Appendix. The three-junction pump at finite bias

A.1 Model and conventions

An Al pump has two islands between a left and a right lead, joined in series by three equal tunnel junctions of capacitance C and resistance R_T. On-chip Cr resistors R_s connect both leads to the source. All metals are taken as normal, the temperature as zero, tunnelling as sequential, and the lead potentials as fixed. Gate capacitances are neglected beside C. Island i holds n_i excess electrons and has gate charge ng_i in units of e > 0. With x = n1 − ng1 and y = n2 − ng2, inverting the capacitance matrix gives, for grounded leads,

E = ε(x² + y² + xy), ε = e²/(3C).

The bias V, taken between the leads, puts the left Fermi level eV above the right one. I is e times the net rate of electrons passing from left to right; the conventional electric current has the opposite sign.

The gates run at f = 10 MHz round a circle of radius r, centred on ng1 = ng2 = 1/3. Assumed parameters are C = 0.2 fF, R_T = 100 kΩ, R_s = 1 kΩ, V = 0.1 mV and r = 0.04.

A.2 A wrong attempt (its conclusion is false)

The states (0,0), (1,0) and (0,1) have equal E at (1/3, 1/3); the states (1,1), (1,0) and (0,1) have equal E at (2/3, 2/3). These are the triple points of the honeycomb.

"The bias does not enter E, so the three boundaries still meet in one point."

A counterclockwise turn round (1/3, 1/3) then passes (0,0) → (1,0) → (0,1) → (0,0) and carries one electron from left to right. A clockwise turn carries it back. Hence I = ±ef = ±1.60 pA for the circle above, and for any smaller one.

A.3 The symptom

In the attempt each jump takes place where two values of E are equal, and E returns to its starting value after a turn. The gates therefore do no net work. Yet the clockwise turn lifts an electron by eV from the right lead to the left one. Energy is not conserved.

A.4 The faulty line

The faulty line is the quoted one. The bias polarises the islands through the outer junctions, and electrons leave and enter the leads at different Fermi levels. Both effects belong in the energy balance of a jump.

A.5 Mended derivation

Place the Fermi levels at ±eV/2. The lead potentials shift ng1 by −w/2 and ng2 by +w/2, where w = CV/e. Let u = ng1 − 1/3 and v = ng2 − 1/3. Including the lead energies, the energies released are

(0,0) → (1,0): a = ε(w + 2u + v)
(1,0) → (0,1): b = ε(w + v − u)
(0,1) → (0,0): c = ε(w − u − 2v).

Their sum is 3εw = eV. All three are positive inside the triangle with corners (u, v) = (0, −w), (w, 0) and (−w, w). There the cycle runs by itself, with the gates at rest. Jumps from (0,0), (1,0) and (0,1) to any other state are blocked on the circle if √5 r + w < 1.

Each allowed jump has the orthodox rate (energy released)/(e²R_T). The mean cycle time is the sum of the three inverse rates, so

I_dc = (1/(eR_T)) / (1/a + 1/b + 1/c),

which equals V/(9R_T) at the centre.

On the parts of the circle outside the triangle, one of these three states is stable if √5 r + w < 1. A circle with r > √2 w encloses the triangle and crosses each of the three boundaries once. If also √5 r + w < 1, the slow limit gives I = +ef counterclockwise and −ef clockwise. In the clockwise turn the gates now supply 3εw = eV, which removes the contradiction. Round (2/3, 2/3) the released energies have the same form in coordinates measured from that point, but the cycle is (0,1) → (1,1) → (1,0) → (0,1), so the signs are interchanged.

A circle with r < w/√5 lies wholly inside the triangle. Averaging I_dc over uniform rotation gives

⟨I_dc⟩ = (V/(3R_T)) [1 − 2w² / (3√((w² − r²)² − r⁴/4))].

A.6 Size of the error

Here w = 0.125 and w/√5 = 0.0558, so the chosen circle lies inside the triangle. The slowest rate on it is more than ten times f. In an expansion in f, the linear term of the mean current changes sign with the sense of rotation. To first order, half the sum of the currents for the two senses is therefore ⟨I_dc⟩ = 85.3 pA. The wrong attempt gives zero for this half-sum. The error is 53.2 times ef.

The mean drop over both Cr resistors is 171 nV, less than a hundredth of V, so the source must supply V plus this drop.

Enclosing the triangle requires r > 0.177. An assumed radius of 0.2 meets this condition and √5 r + w < 1; in the slow limit its current is ±ef.

The chosen circle stays wholly inside the triangle where the cycle runs by itself, while the larger one encloses all three corners. Plotted in the plane of u and v are the lines on which a, b or c vanishes, which bound the triangle between their crossings, and the circles of radius 0.04 and 0.2, for C = 0.2 fF and V = 0.1 mV.

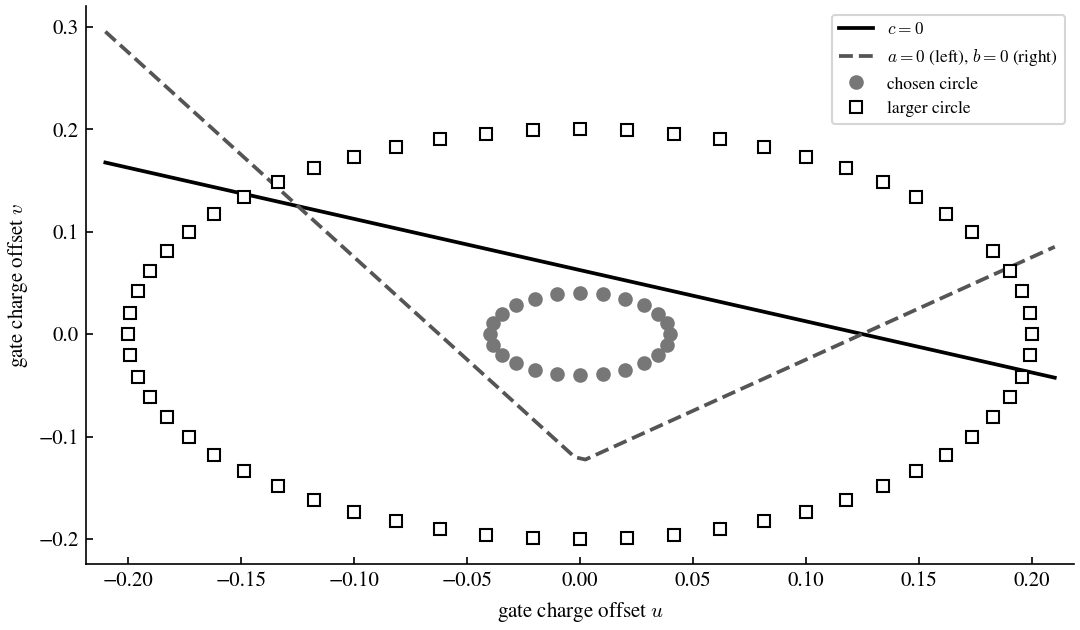

